# Depolarised dipole-layer shift of the diamond electron affinity

## 1. Premises and conventions

- The surface is the plane $z=0$, with diamond at $z<0$ and vacuum at $z>0$. SI units; $q>0$ is the elementary charge, so an electron in the potential $\Phi$ has energy $-q\Phi$.
- The affinity is $\chi=E_{\rm vac}-E_c$. Here $E_{\rm vac}$ is the vacuum level just outside the dipole layer and $E_c$ the conduction-band edge just inside it. Both are taken close enough to the layer that band bending between them is left out.
- Without bond dipoles the affinity is $\chi_0>0$. Adding bonds changes $\chi$ through their dipole potential alone.
- Bonds of areal density $n$ form an infinite square array of spacing $d=n^{-1/2}$. This holds at each density considered, and $n$ is first treated as continuous.
- Each bond is a point dipole normal to the surface. Its moment $m$ counts as positive when the positive end points outward. An isolated bond has $m=m_0>0$.
- A bond responds linearly to the normal field $E$ of the other bonds:
$$m=m_0+4\pi\varepsilon_0 a\,E, \tag{1}$$
where $a>0$ is the polarisability volume.
- Dipole fields are those in vacuum. Screening and image fields of the substrate are left out.

## 2. From dipole density to affinity

One dipole at the origin has the potential
$$\phi(\rho,z)=\frac{m z}{4\pi\varepsilon_0(\rho^2+z^2)^{3/2}}, \tag{2}$$
with $\rho$ the in-plane distance.

**Lateral average.** Averaging the potential of the whole array over one cell of area $1/n$ equals $n$ times the integral of $\phi$ over the full plane, because the shifted cells tile the plane. For $z\neq0$,
$$\bar\Phi(z)=n\int_0^\infty \phi\,2\pi\rho\,d\rho
=\frac{nmz}{2\varepsilon_0}\left[-\frac{1}{\sqrt{\rho^2+z^2}}\right]_0^\infty
=\frac{nm}{2\varepsilon_0}\,\frac{z}{|z|}. \tag{3}$$

**Lateral modulation.** Away from the plane, $\Phi$ is periodic in the plane and obeys Laplace's equation. A Fourier coefficient $c_G(z)$ with in-plane wave number $G\neq0$ therefore satisfies $c_G''=G^2c_G$. Since it is bounded at large $|z|$, it decays as $e^{-G|z|}$, with smallest $G=2\pi/d$. The potential thus tends to the constants in (3) on the two sides.

**Step.** From inside to outside the potential rises by
$$\Delta\Phi=\frac{nm}{2\varepsilon_0}-\left(-\frac{nm}{2\varepsilon_0}\right)=\frac{nm}{\varepsilon_0}.$$
The electron energy outside changes by $-q\Delta\Phi$ relative to that inside, so
$$\chi=\chi_0-\frac{q\,m\,n}{\varepsilon_0}. \tag{4}$$
An outward positive end lowers the affinity.

## 3. Field of the neighbours

From (2), the normal field of one dipole at in-plane distance $\rho$ is
$$-\left.\frac{\partial\phi}{\partial z}\right|_{z=0}=-\frac{m}{4\pi\varepsilon_0\rho^3}.$$
It opposes $m$. The in-plane field vanishes there because $\phi=0$ on $z=0$ for $\rho\neq0$.

The neighbours sit at $\rho=d\sqrt{i^2+j^2}$, with integers $(i,j)\neq(0,0)$. All sites are equivalent and carry the same $m$. With $d^{-3}=n^{3/2}$,
$$E=-\frac{m\,S\,n^{3/2}}{4\pi\varepsilon_0},\qquad
S=\sum_{(i,j)\neq(0,0)}\frac{1}{(i^2+j^2)^{3/2}}. \tag{5}$$

**Convergence.** The square shell $\max(|i|,|j|)=k$ has $8k$ points, each contributing at most $k^{-3}$. Hence $S\le 8\sum_k k^{-2}<\infty$, and the order of summation is immaterial.

**Value.** Let $r_2(N)$ be the number of integer pairs with $i^2+j^2=N$. Jacobi's two-square theorem gives, for $N\ge1$,
$$r_2(N)=4\sum_{t|N}\chi_4(t),$$
where $\chi_4(t)=0$ for even $t$, $+1$ for $t\equiv1$ and $-1$ for $t\equiv3$ modulo 4. Writing $N=ts$ factorises the absolutely convergent sum:
$$S=\sum_{N\ge1}\frac{r_2(N)}{N^{3/2}}
=4\,\zeta(3/2)\,\beta(3/2),\qquad
\beta(3/2)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^{3/2}}. \tag{6}$$

To evaluate $\beta(3/2)$, use
$$(2k+1)^{-3/2}=\frac{1}{\Gamma(3/2)}\int_0^\infty t^{1/2}e^{-(2k+1)t}\,dt.$$
The partial sums of $\sum_k(-1)^ke^{-(2k+1)t}$ lie between 0 and $e^{-t}$, so dominated convergence allows summation under the integral. The sum is $1/(2\cosh t)$. With $t=v^2$ and $\Gamma(3/2)=\sqrt\pi/2$,
$$\beta(3/2)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{v^2}{\cosh v^2}\,dv.$$
This gives $S$ = 9.0336.

## 4. Self-consistent moment and shift

Insert (5) into (1). The factors $4\pi\varepsilon_0$ cancel:
$$m=m_0-aSn^{3/2}m
\quad\Longrightarrow\quad
m=\frac{m_0}{1+aSn^{3/2}}. \tag{7}$$
The denominator exceeds 1, so the moment keeps its sign and is reduced. With (4),
$$\boxed{\;\Delta\chi=\chi-\chi_0=-\frac{q\,m_0\,n}{\varepsilon_0\left(1+S\,a\,n^{3/2}\right)}\;} \tag{8}$$

## 5. Shift against density

Write $p=San^{3/2}$. Since $n\,dp/dn=3p/2$,
$$\frac{d}{dn}\left(\frac{n}{1+p}\right)=\frac{1+p-\tfrac32p}{(1+p)^2}=\frac{1-p/2}{(1+p)^2}. \tag{9}$$
The magnitude of the shift rises up to $p=2$ and falls beyond it. Its maximum lies at
$$n_m=\left(\frac{2}{Sa}\right)^{2/3},\qquad
|\Delta\chi|_{\max}=\frac{q\,m_0\,n_m}{3\varepsilon_0}. \tag{10}$$
A negative affinity is therefore reachable in the continuous-density model if and only if $\chi_0<q m_0n_m/(3\varepsilon_0)$.

## 6. Critical coverage

Define the threshold density without depolarisation and a dimensionless coupling:
$$n_0=\frac{\varepsilon_0\chi_0}{q m_0},\qquad g=S\,a\,n_0^{3/2}. \tag{11}$$
By (8), $\chi<0$ means $n>n_0(1+San^{3/2})$. Put $w=\sqrt{n_0/n}$. Then $n=n_0/w^2$ and $San^{3/2}=g/w^3$. Multiplication by $w^3/n_0>0$ turns the condition into
$$w^3-w+g<0. \tag{12}$$

For the zeros set $w=(2/\sqrt3)\cos\psi$. The identity $4\cos^3\psi-3\cos\psi=\cos3\psi$ gives
$$w^3-w=\frac{2}{3\sqrt3}\cos3\psi,
\qquad\text{so}\qquad \cos3\psi=-\frac{3\sqrt3}{2}\,g.$$
Real angles with two distinct positive $w$ require $g<2/(3\sqrt3)$. This is the condition below (10), since $San_m^{3/2}=2$ and $n_0<n_m/3$. Take
$$\psi=\frac13\arccos\left(-\frac{3\sqrt3}{2}g\right),\qquad \frac{\pi}{6}<\psi<\frac{\pi}{3}.$$
The three zeros belong to $\psi$, $\psi-2\pi/3$ and $\psi+2\pi/3$. The first gives $1/\sqrt3<w<1$, the second $0<w<1/\sqrt3$, and the third a negative $w$, which is discarded. The cubic in (12) is negative between the two positive zeros. Hence $\chi<0$ for $n_c<n<n_+$, with
$$\boxed{\;n_c=\frac{3n_0}{4\cos^2\psi},\qquad
n_+=\frac{3n_0}{4\cos^2(\psi-2\pi/3)}\;} \tag{13}$$

At threshold $n_c=n_0(1+San_c^{3/2})>n_0$: depolarisation raises the density needed.

Let $n_s$ be the density of bonding sites and $\Theta=n/n_s\le1$ the coverage. The critical coverage is $\Theta_c=n_c/n_s$. Negative affinity within the available coverage requires $n_c<n_s$ as well as $g<2/(3\sqrt3)$.

**Fixed sites.** Suppose the sites themselves form a square lattice. A square sublattice is spanned by $(k,l)$ and $(-l,k)$ in units of the site spacing, with integers $k,l$ not both zero. Its cell contains $k^2+l^2$ sites, so
$$\Theta=\frac{1}{k^2+l^2}=1,\ \tfrac12,\ \tfrac14,\ \tfrac15,\ldots \tag{14}$$
The continuous threshold $\Theta_c$ then separates the members of this list.

## 7. Illustration: deuterium-terminated surface

Consider a model diamond surface whose carbon–deuterium bonds have the same $m_0$ and $a$ as its carbon–hydrogen bonds. With $\chi_0$ and $n$ also equal, (8) gives the same shift for both isotopes, because nuclear mass does not enter it. In a mixed layer, $n$ counts both kinds of bond.

Assumed model parameters:

- isolated bond dipole $m_0$ = 0.5 D, positive end outward
- polarisability volume $a$ = 1.0 Å³
- affinity without bond dipoles $\chi_0$ = 1.0 eV
- square lattice of sites with $n_s$ = 1.5 × 10¹⁵ cm⁻²

**Full coverage.** Here $San_s^{3/2}$ = 0.525. Without depolarisation the shift would be −2.83 eV. Equation (8) gives $\Delta\chi$ = −1.85 eV and hence $\chi$ = −0.853 eV.

**Threshold.** Equation (11) gives $n_0$ = 5.31 × 10¹⁴ cm⁻² and $g$ = 0.110, below the bound $2/(3\sqrt3)$. From (13),
$n_c$ = 6.02 × 10¹⁴ cm⁻², so $\Theta_c$ = 0.401. Without depolarisation the threshold coverage would be 0.354. The upper limit $n_+$ = 4.24 × 10¹⁶ cm⁻² exceeds $n_s$, so the affinity stays negative from $\Theta_c$ to full coverage in the continuous-density model.

**Arrays on the fixed sites.** The first three coverages of (14) give:

| $\Theta$ | spacing $d$ (Å) | $m/m_0$ | $\chi$ (eV) |
|---|---|---|---|
| 1/4 | 5.16 | 0.938 | 0.337 |
| 1/2 | 3.65 | 0.843 | −0.192 |
| 1 | 2.58 | 0.656 | −0.853 |

Since $\tfrac14<\Theta_c<\tfrac12$, the half-covered array is the most dilute square deuterium array on these sites with negative affinity in the model.

At what coverage does the affinity turn negative, and how far does depolarisation move that threshold? The plot shows $\chi$ against $\Theta=n/n_s$ with and without depolarisation, for fixed $m_0$ = 0.5 D, $a$ = 1.0 Å³, $\chi_0$ = 1.0 eV and $n_s$ = 1.5 × 10¹⁵ cm⁻², together with the three arrays of the table. Depolarisation moves the zero crossing only from 0.354 to 0.401, between the quarter- and half-covered arrays, but at full coverage it raises the affinity from −1.83 eV to −0.853 eV.

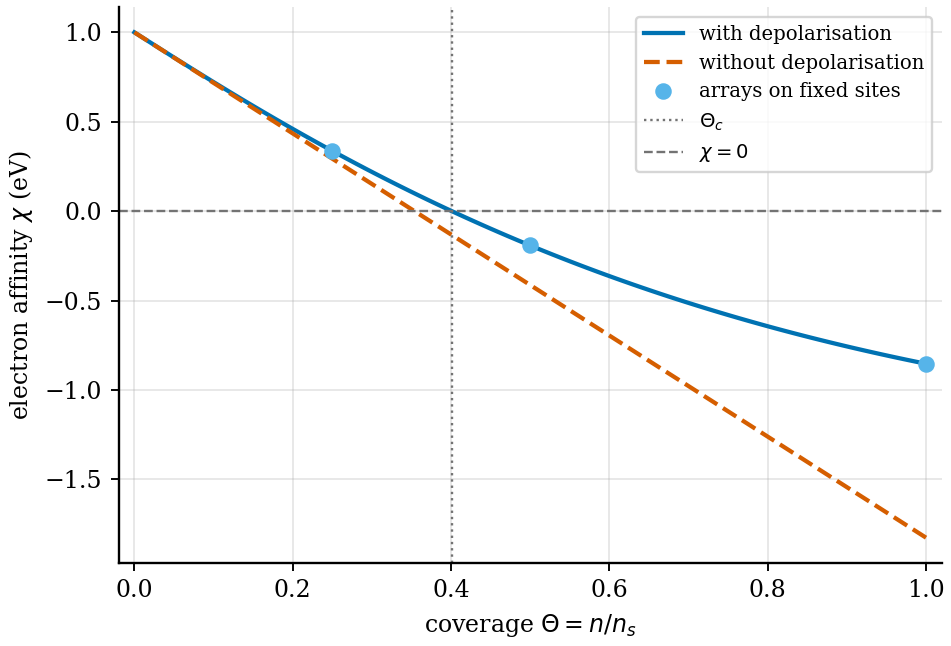

